# Long-wavelength limits of the Bhatia–Thornton functions

## Statement

A binary liquid holds on average $N_1$ atoms of component 1 and $N_2$ of component 2 in a volume $V$. Write $N=N_1+N_2$, $x=N_1/N$, $\rho=N/V$, $\rho_i=N_i/V$, and let $k$ in $kT$ be Boltzmann's constant. The wave number is $q$. With $\Delta N_i$ the fluctuation of the number of atoms $i$, define

$$\Delta N=\Delta N_1+\Delta N_2,\qquad \Delta C=\frac{(1-x)\,\Delta N_1-x\,\Delta N_2}{N}.$$

The Bhatia–Thornton functions at $q\to0$ are

$$S_{NN}(0)=\frac{\langle(\Delta N)^2\rangle}{N},\qquad S_{NC}(0)=\langle\Delta N\,\Delta C\rangle,\qquad S_{CC}(0)=N\langle(\Delta C)^2\rangle .$$

Let $G$ be the Gibbs energy, $G''=(\partial^2G/\partial x^2)_{T,P,N}$, $\kappa_T$ the isothermal compressibility and $v_i=(\partial V/\partial N_i)_{T,P}$ the partial volume per atom. Then

$$\boxed{S_{CC}(0)=\frac{NkT}{G''},\quad S_{NC}(0)=-\delta\,S_{CC}(0),\quad S_{NN}(0)=\rho kT\kappa_T+\delta^2S_{CC}(0)}$$

$$\delta=\rho\,(v_1-v_2)=\frac1V\left(\frac{\partial V}{\partial x}\right)_{T,P,N}.$$

The premises are classical equilibrium of one homogeneous phase with $\kappa_T>0$ and $G''>0$, independent exchange of both kinds of atom with a reservoir, and integrable pair correlations. The thermodynamic limit is taken before $q\to0$.

## Problem 1. From pair correlations to number fluctuations

Let $h_{ij}(r)$ be the total correlation functions, $\hat h_{ij}(q)$ their Fourier transforms, and $S_{ij}(q)=\delta_{ij}+\sqrt{\rho_i\rho_j}\,\hat h_{ij}(q)$, where $\delta_{ij}$ is the Kronecker symbol. Show that

$$S_{ij}(0)=\frac{\langle\Delta N_i\Delta N_j\rangle}{\sqrt{N_iN_j}},\qquad \langle\Delta N_i\Delta N_j\rangle=kT\,(M^{-1})_{ij},\qquad M_{ij}=\left(\frac{\partial\mu_i}{\partial N_j}\right)_{T,V}.$$

**Solution.** Take a periodic volume $V$ open to a reservoir. The pair density is $\rho_i\rho_j(1+h_{ij})$, and its double integral over $V$ counts ordered pairs of distinct atoms. Hence

$$\langle \mathcal N_i\mathcal N_j\rangle-\delta_{ij}N_i=N_iN_j+V\rho_i\rho_j\hat h_{ij}(0),$$

where $\mathcal N_i$ is the fluctuating number and $N_i$ its mean. Subtracting $N_iN_j$ and dividing by $\sqrt{N_iN_j}=V\sqrt{\rho_i\rho_j}$ gives the first relation.

In the grand canonical ensemble the probability of $(\mathcal N_1,\mathcal N_2)$ is proportional to $Z(\mathcal N_1,\mathcal N_2)\,e^{(\mu_1\mathcal N_1+\mu_2\mathcal N_2)/kT}$, with $Z$ the canonical partition function. Differentiating the mean, including the normalisation, gives

$$kT\left(\frac{\partial N_i}{\partial\mu_j}\right)_{T,V}=\langle \mathcal N_i\mathcal N_j\rangle-N_iN_j .$$

The matrix $\partial N_i/\partial\mu_j$ is the inverse of $\partial\mu_i/\partial N_j$, which proves the second relation.

Inserting the first relation into the definitions of the Bhatia–Thornton functions expresses them through the partial structure factors at $q\to0$:

$$\begin{aligned}
S_{NN}&=xS_{11}+(1-x)S_{22}+2\sqrt{x(1-x)}\,S_{12},\\
S_{NC}&=x(1-x)(S_{11}-S_{22})+(1-2x)\sqrt{x(1-x)}\,S_{12},\\
S_{CC}&=x(1-x)\left[(1-x)S_{11}+xS_{22}-2\sqrt{x(1-x)}\,S_{12}\right].
\end{aligned}$$

## Problem 2. From fixed volume to fixed pressure

Show that

$$M_{ij}=A_{ij}+\frac{v_iv_j}{V\kappa_T},\qquad
A=\frac{G''}{N^2}\begin{pmatrix}(1-x)^2&-x(1-x)\\-x(1-x)&x^2\end{pmatrix},$$

where $A_{ij}=(\partial\mu_i/\partial N_j)_{T,P}$.

**Solution.** Regard $\mu_i$ as a function of $T,P,N_1,N_2$. The chain rule at fixed $V$ gives

$$M_{ij}=A_{ij}+\left(\frac{\partial\mu_i}{\partial P}\right)_{T,N_1,N_2}\left(\frac{\partial P}{\partial N_j}\right)_{T,V}.$$

The first factor is $v_i$, by equality of the mixed derivatives of $G$. The second follows from $dV=v_j\,dN_j-V\kappa_T\,dP=0$ and equals $v_j/(V\kappa_T)$.

At fixed $T$ and $P$ the chemical potentials depend on composition alone, so $\sum_jA_{ij}N_j=0$. The matrix $A$ is symmetric and annihilates the vector $(x,1-x)$. It is therefore a multiple $a$ of the matrix displayed above. To fix $a$, vary $x$ at fixed $N$, so that $dN_1=N\,dx$ and $dN_2=-N\,dx$:

$$G''=N^2(A_{11}-2A_{12}+A_{22})=N^2a\,[(1-x)+x]^2=N^2a .$$

## Problem 3. The three limits

Show that $\Delta C$ and $Y=\Delta N+N\delta\,\Delta C$ are uncorrelated, and deduce the boxed result.

**Solution.** The definitions invert to

$$\Delta N_1=x\,\Delta N+N\Delta C,\qquad \Delta N_2=(1-x)\,\Delta N-N\Delta C .$$

Since $V=N_1v_1+N_2v_2$,

$$v_1\Delta N_1+v_2\Delta N_2=\frac VN\,\Delta N+N(v_1-v_2)\Delta C=\frac VN\,Y .$$

With Problem 2 the quadratic form of $M$ becomes a sum of two squares:

$$\sum_{ij}M_{ij}\,\Delta N_i\Delta N_j=G''(\Delta C)^2+\frac{V}{N^2\kappa_T}\,Y^2 .$$

Let $z=L\,(\Delta N_1,\Delta N_2)^{T}$ be new variables with an invertible matrix $L$. Their covariance matrix is

$$kT\,LM^{-1}L^{T}=kT\left[(L^{-1})^{T}ML^{-1}\right]^{-1},$$

which is $kT$ times the inverse of the matrix of the same quadratic form written in $z$. This step needs no Gaussian distribution. For $z=(\Delta C,Y)$ that matrix is diagonal, so

$$\langle(\Delta C)^2\rangle=\frac{kT}{G''},\qquad \langle Y\,\Delta C\rangle=0,\qquad \langle Y^2\rangle=\frac{N^2kT\kappa_T}{V}.$$

The first average, times $N$, is $S_{CC}(0)$. Substituting $\Delta N=Y-N\delta\,\Delta C$ gives

$$\langle\Delta N\,\Delta C\rangle=-N\delta\langle(\Delta C)^2\rangle=-\delta S_{CC}(0),$$

$$\frac{\langle(\Delta N)^2\rangle}{N}=\frac{\langle Y^2\rangle}{N}+N\delta^2\langle(\Delta C)^2\rangle=\rho kT\kappa_T+\delta^2S_{CC}(0).$$

## Problem 4. The Ornstein–Zernike form of the compressibility

Let $\hat c_{ij}(q)$ be the transforms of the direct correlation functions, finite at $q\to0$, and let $x_1=x$, $x_2=1-x$. Show that

$$\frac{1}{\rho kT\kappa_T}=1-\rho\sum_{ij}x_ix_j\,\hat c_{ij}(0),\qquad
\rho kT\kappa_T=S_{NN}(0)-\frac{S_{NC}(0)^2}{S_{CC}(0)} .$$

**Solution.** The Ornstein–Zernike relation for a mixture is $\hat h_{ij}=\hat c_{ij}+\sum_l\rho_l\hat c_{il}\hat h_{lj}$. Multiply it by $\sqrt{\rho_i\rho_j}$ and set $\mathcal C_{ij}=\sqrt{\rho_i\rho_j}\,\hat c_{ij}$. The matrix of partial structure factors then obeys $(1-\mathcal C)S=1$. With Problem 1 this means

$$\frac{M_{ij}}{kT}=\frac{\delta_{ij}}{N_i}-\frac{\hat c_{ij}(0)}{V}.$$

Choose $\Delta N_i=x_i\,\Delta N$, for which $\Delta C=0$ and $Y=\Delta N$. The quadratic form of Problem 3 gives $\sum_{ij}x_ix_jM_{ij}=V/(N^2\kappa_T)$. Multiplication by $N/kT$ and insertion of $M_{ij}$ yields the first relation. The second follows by eliminating $\delta$ from the boxed result.

## Problem 5. The regular solution

(a) A regular solution has the Gibbs energy per atom

$$\frac GN=xg_1+(1-x)g_2+kT\left[x\ln x+(1-x)\ln(1-x)\right]+w\,x(1-x),$$

where $g_1,g_2,w$ do not depend on $x$. Show that

$$S_{CC}(0)=\frac{x(1-x)}{1-2x(1-x)\,w/kT}.$$

(b) Let $F=V-N_1b_1-N_2b_2>0$ with constant $b_i$ and $w$, and let $\lambda_i$ be the thermal wavelengths. For the Helmholtz energy

$$A_H=kT\sum_iN_i\left[\ln\frac{N_i\lambda_i^3}{F}-1\right]+w\frac{N_1N_2}{N}$$

show that $S_{CC}(0)$ is that of part (a) and

$$S_{NC}(0)=-\rho(b_1-b_2)S_{CC}(0),\qquad S_{NN}(0)=\left(\frac FV\right)^2+\rho^2(b_1-b_2)^2S_{CC}(0).$$

**Solution.** (a) Two differentiations at fixed $N$ give

$$\frac{G''}{N}=\frac{kT}{x(1-x)}-2w .$$

Insertion in $NkT/G''$ proves the formula. The premise $G''>0$ reads $2x(1-x)w<kT$. For $w<0$ the denominator exceeds 1, and concentration fluctuations lie below the ideal value $x(1-x)$.

(b) The pressure is $P=-\partial A_H/\partial V=NkT/F$, hence $V=NkT/P+N_1b_1+N_2b_2$. Adding $PV$ to $A_H$ gives

$$G=kT\sum_iN_i\ln\frac{N_i\lambda_i^3P}{NkT}+P\sum_iN_ib_i+w\frac{N_1N_2}{N},$$

which has the form of part (a). The partial volumes are $v_i=kT/P+b_i$, so $\delta=\rho(b_1-b_2)$. Differentiating $V$ with respect to $P$ gives $\kappa_T=NkT/(P^2V)=F^2/(NkTV)$, and therefore $\rho kT\kappa_T=(F/V)^2$. The boxed result supplies the rest.

## Problem 6. A liquid that forms 3:2 associates

Component 1 is Mg and component 2 is Bi. The model liquid is an ideal mixture of free Mg atoms, free Bi atoms and associates Mg₃Bi₂. Per atom of the liquid there are $y$ associates, and

$$n_1=x-3y,\qquad n_2=1-x-2y,\qquad n=1-4y$$

free Mg atoms, free Bi atoms and species in total. The standard Gibbs energy of forming one associate from free atoms is $-\varepsilon$, and $K=e^{\varepsilon/kT}$. Show that for $0<x<1$

$$\frac1{S_{CC}(0)}=\frac1{n_1}+\frac1{n_2}-\frac{(2/n_2-3/n_1)^2}{9/n_1+4/n_2+1/y-16/n},\qquad y\,n^4=K\,n_1^3n_2^2,$$

and that at $x=3/5$, with $\alpha=5y$ the fraction of atoms bound in associates,

$$S_{CC}(0)=\frac{6}{25}\,(1-\alpha),\qquad \alpha(5-4\alpha)^4=2^2\,3^3K(1-\alpha)^5 .$$

**Solution.** Apart from terms linear in $x$, the Gibbs energy per atom in units of $kT$ is

$$g(x,y)=n_1\ln\frac{n_1}{n}+n_2\ln\frac{n_2}{n}+y\ln\frac yn-y\ln K .$$

Subscripts on $g$ denote partial derivatives. The first ones are

$$g_x=\ln\frac{n_1}{n_2},\qquad g_y=\ln\frac yn-3\ln\frac{n_1}n-2\ln\frac{n_2}n-\ln K .$$

Equilibrium requires $g_y=0$, which is the stated law of mass action. The second derivatives are

$$g_{xx}=\frac1{n_1}+\frac1{n_2},\qquad g_{xy}=\frac2{n_2}-\frac3{n_1},\qquad g_{yy}=\frac9{n_1}+\frac4{n_2}+\frac1y-\frac{16}{n}.$$

The Cauchy–Schwarz inequality gives $(-3-2+1)^2<n\,(9/n_1+4/n_2+1/y)$. It is strict because the changes $-3,-2,1$ are not proportional to the positive numbers $n_1,n_2,y$. Hence $g_{yy}>0$. As $g_y$ runs from $-\infty$ to $+\infty$ over the allowed range of $y$, there is one equilibrium value $y(x)$.

Differentiating $g_y(x,y(x))=0$ gives $y'=-g_{xy}/g_{yy}$. Along the equilibrium line the first derivative of $g$ is $g_x$, and the second is

$$\frac{G''}{NkT}=g_{xx}+g_{xy}\,y'=g_{xx}-\frac{g_{xy}^2}{g_{yy}} .$$

Its reciprocal is $S_{CC}(0)$.

At $x=3/5$ one has $n_1=3(1-\alpha)/5$ and $n_2=2(1-\alpha)/5$. Then $g_{xy}=0$, and $S_{CC}(0)=n_1n_2/(n_1+n_2)=6(1-\alpha)/25$. Inserting $n_1$, $n_2$, $y=\alpha/5$ and $n=(5-4\alpha)/5$ in the law of mass action gives the equation for $\alpha$.

Thus, at the composition of the compound, $S_{CC}(0)$ divided by its ideal value $x(1-x)=6/25$ equals the fraction of unbound atoms. For $K\to\infty$ the left side of the equation for $\alpha$ stays bounded, so $\alpha\to1$ and that side tends to 1. Therefore

$$S_{CC}(0)\to\frac6{25}\left(2^2\,3^3K\right)^{-1/5},$$

which falls as $e^{-\varepsilon/5kT}$ at fixed $T$ and growing $\varepsilon$.

## Problem 7. Model Mg–Bi near Mg₃Bi₂

Take the liquid of Problem 6 at 1150 K with an assumed $\varepsilon$ of 0.8 eV. Let $\varepsilon$ be independent of pressure, and assume atomic volumes $v_1$ = 25 Å³ and $v_2$ = 35 Å³ and, at $x=3/5$, a bulk modulus $1/\kappa_T$ of 25 GPa. Find the three limits at $x=3/5$. Compare $S_{CC}(0)$ at neighbouring compositions with a regular solution that has the same value at $x=3/5$ and a $w$ independent of $x$.

**Solution.** The association constant is $K$ = 3210. The equation for $\alpha$ gives a bound fraction $\alpha$ = 0.900, and hence

$S_{CC}(0)$ = 0.0240.

Because $\varepsilon$ does not depend on pressure, $V=N_1v_1+N_2v_2$, and the assumed atomic volumes are the partial volumes. The mean volume per atom is $1/\rho=(3v_1+2v_2)/5$ = 29 Å³, so $\delta$ = −0.345. The compressibility term is $\rho kT\kappa_T$ = 0.0219. The boxed result then gives

$S_{NC}(0)$ = 0.00827 and $S_{NN}(0)$ = 0.0248.

The cross term is positive because $v_1<v_2$: a region richer in the smaller atom holds, on average, more atoms. The contribution $\delta^2S_{CC}(0)$ = 0.00285 to $S_{NN}(0)$ is smaller than the compressibility term.

Equating the regular-solution formula to $x(1-x)(1-\alpha)$ at $x=3/5$ requires

$$\frac w{kT}=-\frac{\alpha}{2x(1-x)(1-\alpha)},$$

that is, $w/kT$ = −18.8. Solving the law of mass action at each composition gives the following values of $S_{CC}(0)$.

| $x$ (Mg) | associates Mg₃Bi₂ | matched regular solution |
|---|---|---|
| 2/5 | 0.190 | 0.0240 |
| 1/2 | 0.0934 | 0.0241 |
| 3/5 | 0.0240 | 0.0240 |
| 7/10 | 0.0644 | 0.0237 |

Of the four compositions, the associated liquid has its smallest $S_{CC}(0)$ at that of the compound. The regular solution is symmetric under $x\to1-x$ and repeats its value at $x=2/5$, where the associated liquid has a value more than five times as large. A single composition-independent $w$ therefore cannot reproduce the concentration fluctuations of this model on both sides of $x=1/2$.

The associated liquid is compared with the matched regular solution through $S_{CC}(0)$ as a function of composition, at 1150 K with $\varepsilon$ = 0.8 eV and $w/kT$ = −18.8. The associated liquid has a pronounced dip near $x=3/5$, where the two curves meet, and rises on both sides of it. The regular solution stays low and nearly flat over the middle of the composition range.

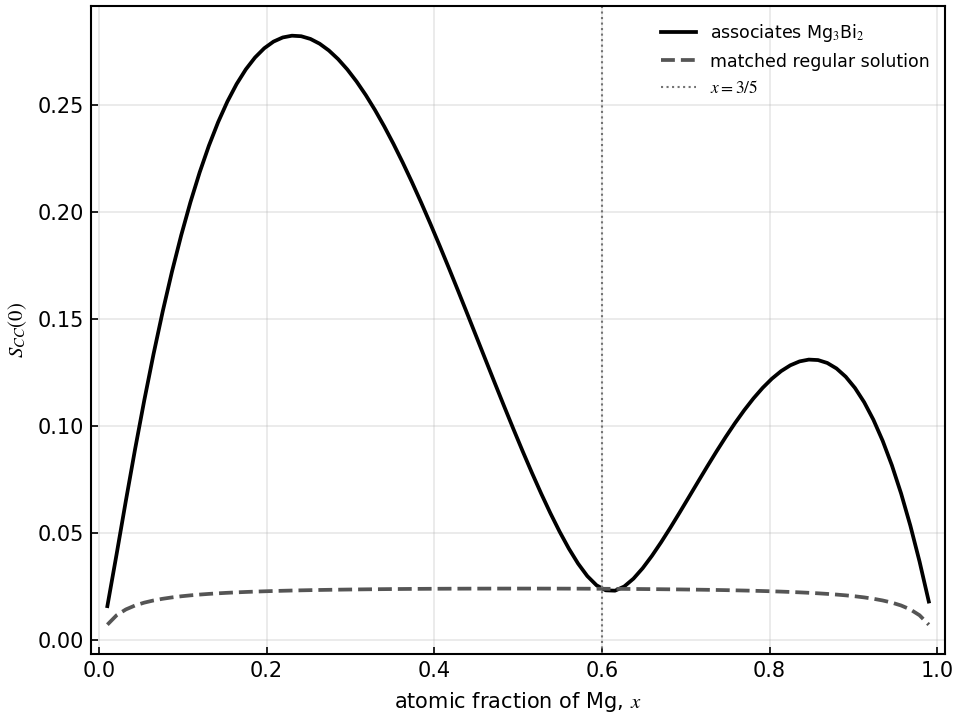

